Germanium condensation: limits and scaling

Premises and the ideal rule

A Si₁₋ₓGeₓ layer of initial thickness tᵢ and Ge atomic fraction xᵢ lies on a buried oxide that no atom crosses. Oxidation from above thins it to t_f. Here t denotes the remaining alloy, without the grown oxide, and the layer area is fixed. In the ideal case the oxide takes up Si and no Ge, the alloy stays uniform, and its atomic density n is constant.

The number of Ge atoms per area is then the same before and after, n xᵢ tᵢ = n x_f t_f, so that

x₀ ≡ x_f = xᵢ tᵢ/t_f, for xᵢ tᵢ ≤ t_f ≤ tᵢ.

The lower bound follows from x_f ≤ 1. Full condensation leaves a Ge layer of thickness t_G = xᵢ tᵢ.

For xᵢ = 0.3, tᵢ = 40 nm and t_f = 20 nm, the rule gives x₀ = 0.600 and t_G = 12 nm.

Dimensional analysis

Three departures from the ideal case are treated: an atomic volume that depends on composition, loss of Ge to the oxide, and finite mixing. They bring in a relative volume difference δ, a loss ratio r, the speed v at which the oxidation front recedes into the alloy, and the interdiffusion coefficient D. The dimensionless result can depend on dimensionless groups alone:

x_f = F(xᵢ, θ, δ, r, P), with θ = t_f/tᵢ and P = v t_f/D.

The ideal rule is F = xᵢ/θ at δ = r = P = 0. If both thicknesses are doubled at fixed D, the composition is unchanged provided v is halved.

Regimes of thinning and initial composition

For a small removed fraction u = 1 − θ, expansion gives x₀ = xᵢ(1 + u + u² + …). Near the endpoint, let w = t_f − t_G be the thickness equivalent of the remaining Si. Then

x₀ = 1/(1 + w/t_G) = 1 − w/t_G + …

The two regimes meet at w = t_G, where x₀ = 1/2 and t_f = 2xᵢtᵢ. This crossover occurs during thinning if xᵢ < 1/2. Here it lies at 24 nm, so the target is on the Ge-rich side.

At fixed θ the result is linear in xᵢ. As xᵢ → 0, the endpoint thickness vanishes in proportion to xᵢ. As xᵢ → 1, the removable thickness (1 − xᵢ)tᵢ vanishes. The sensitivity dx₀/dt_f = −x₀/t_f has the magnitude 0.0300 per nm at the target.

Composition-dependent atomic volume

Let the volume per atom be proportional to 1 + δx. Conservation of Ge now reads x_f t_f/(1 + δx_f) = xᵢ tᵢ/(1 + δxᵢ). Solving for x_f gives

x_f = xᵢ tᵢ/[t_f − δxᵢ(tᵢ − t_f)] = x₀[1 + δ(x₀ − xᵢ) + O(δ²)].

Setting x_f = 1 gives the endpoint thickness

t_G(δ) = xᵢ tᵢ(1 + δ)/(1 + δxᵢ).

For small δ this is xᵢtᵢ[1 + δ(1 − xᵢ)]. For large δ it is tᵢ[1 − (1/xᵢ − 1)/δ], because the Si atoms then contribute little volume. The crossover is δ = 1/xᵢ, where t_G(δ) = tᵢ(1 + xᵢ)/2 lies midway between the two limits.

With an assumed δ = 0.1, the model gives x_f = 0.6186 at the target and an endpoint thickness of 12.8 nm. The crossover value is δ = 3.33.

Loss of germanium

Return to constant density and a uniform layer. Let a Ge atom enter the oxide with r times the probability of a Si atom, with r constant and 0 ≤ r ≤ 1. The atom numbers obey dN_Ge/N_Ge = r dN_Si/N_Si. If σ is the fraction of the initial Si that remains, integration gives N_Ge ∝ σʳ, hence

θ = xᵢσʳ + (1 − xᵢ)σ, x_f = xᵢσʳ/θ.

At r = 0 the remaining Si fraction is σ₀ = (t_f − t_G)/(tᵢ − t_G). For small r at fixed σ₀ > 0, the shift of σ changes x_f at order r², so

x_f = x₀[1 − r ln(1/σ₀) + O(r²)].

Near r = 1 both species leave almost in proportion. The ratio x_f/(1 − x_f) equals its initial value times σ^(r−1), and σ → θ. Therefore

x_f ≈ xᵢ[1 + (1 − r)(1 − xᵢ) ln(tᵢ/t_f)],

and enrichment disappears at r = 1.

The small-r expansion needs the lost Ge thickness, r t_G ln(1/σ₀), to be well below the remaining Si thickness, (tᵢ − t_G)σ₀. We take their equality as the nominal limit of the expansion. For 0 < r < 1, letting σ → 0 drives x_f to 1 but also drives t_f to 0. A finite pure-Ge endpoint therefore requires r = 0.

With an assumed r = 0.01, the target composition is 0.5926, and the nominal limit of the expansion lies at t_f = 12.49 nm.

To first order the volume and loss corrections add:

x_f ≈ x₀[1 + δ(x₀ − xᵢ) − r ln(1/σ₀)].

They cancel at r = δ(x₀ − xᵢ)/ln(1/σ₀), which is 0.0239 for the assumed δ. The assumed r is smaller, so the net first-order correction raises x_f.

Finite mixing

Now set δ = r = 0 and let z run from the buried oxide (z = 0) to the oxidation front (z = h). With constant D, the Ge fraction obeys ∂x/∂t = D ∂²x/∂z², where t in this derivative is time. No flux crosses z = 0. Complete rejection at the front requires D ∂x/∂z = v x at z = h.

Take v = PD/h with P constant during thinning, and let the initial profile have the shape that this motion preserves. Write x = f(y)/h with y = z/h. Since dh/dt = −PD/h, the diffusion equation becomes f″ = P(yf)′. One integration with f′(0) = 0 gives f′ = Pyf, which also satisfies the condition at the front. Thus

x(z) = x₀ exp(Py²/2)/J, J = ∫₀¹ exp(Py²/2) dy,

where x₀ = xᵢtᵢ/h is the layer mean. The ideal rule survives as a rule for the mean, while the front has the composition x₀S with S = exp(P/2)/J.

For small P, J = 1 + P/6 + …, so S = 1 + P/3 + …, and the composition at the buried oxide is x₀(1 − P/6 + …). For large P the integral comes from a region of width h/P = D/v below the front. With q = 1 − y,

J exp(−P/2) ≈ ∫₀^∞ exp(−Pq)(1 + Pq²/2) dq = 1/P + 1/P²,

so S = P − 1 + O(1/P). The two asymptotes, 1 + P/3 and P − 1, cross at P = 3.

The bound x ≤ 1 at the front requires x₀S ≤ 1. The solution therefore ends at h = S t_G, where the front is pure Ge while Si remains below it.

How well do the two asymptotes describe the front enrichment S between their limits? The plot shows S against P with both asymptotes and the bound S = 1/x₀ for the target's mean composition x₀ = 0.600. At P = 3 the full result is 2.44, above the value 2 shared by the asymptotes, but the curve has already crossed the bound at P = 1.62.

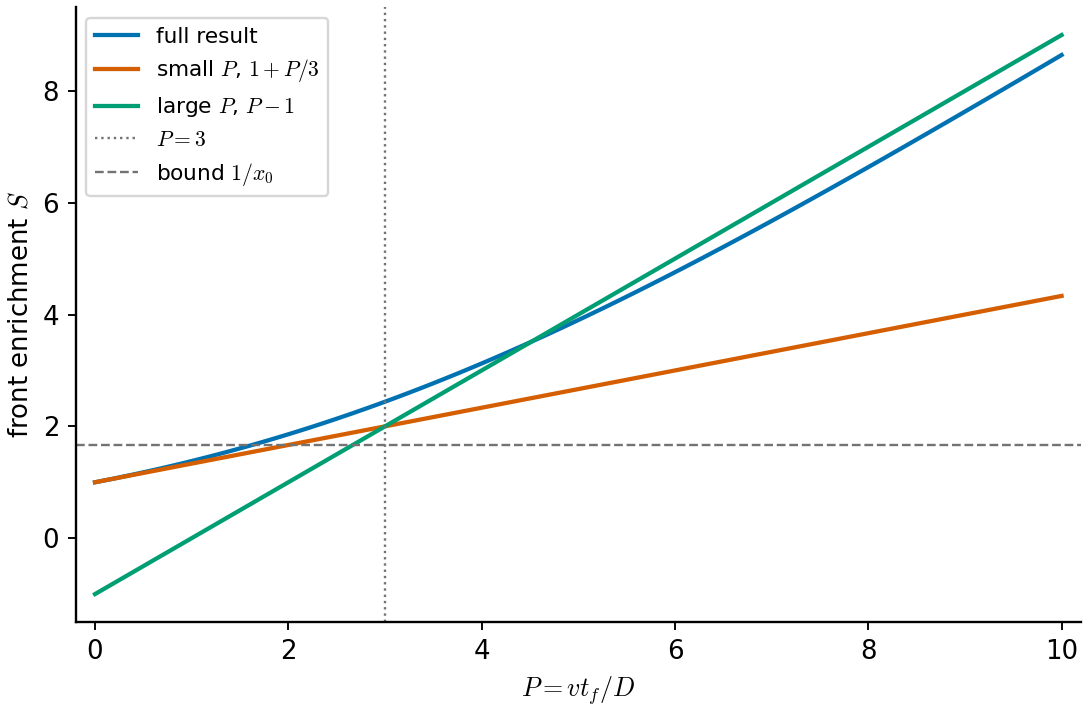

Assume D = 1 nm²/s and v = 0.01 nm/s at the target thickness. Then P = 0.200, below the crossover, and the model gives:

Front composition: 0.641; first-order estimate 0.640.
Composition at the buried oxide: 0.580; first-order estimate 0.580.
Thickness at which the front becomes pure Ge: 12.8 nm.
Speed at the asymptotic crossover P = 3: 0.150 nm/s.

The front becomes pure Ge just at the target thickness if P = 1.62, which corresponds to v = 0.0812 nm/s there. For this target the composition bound is thus reached before the crossover at P = 3.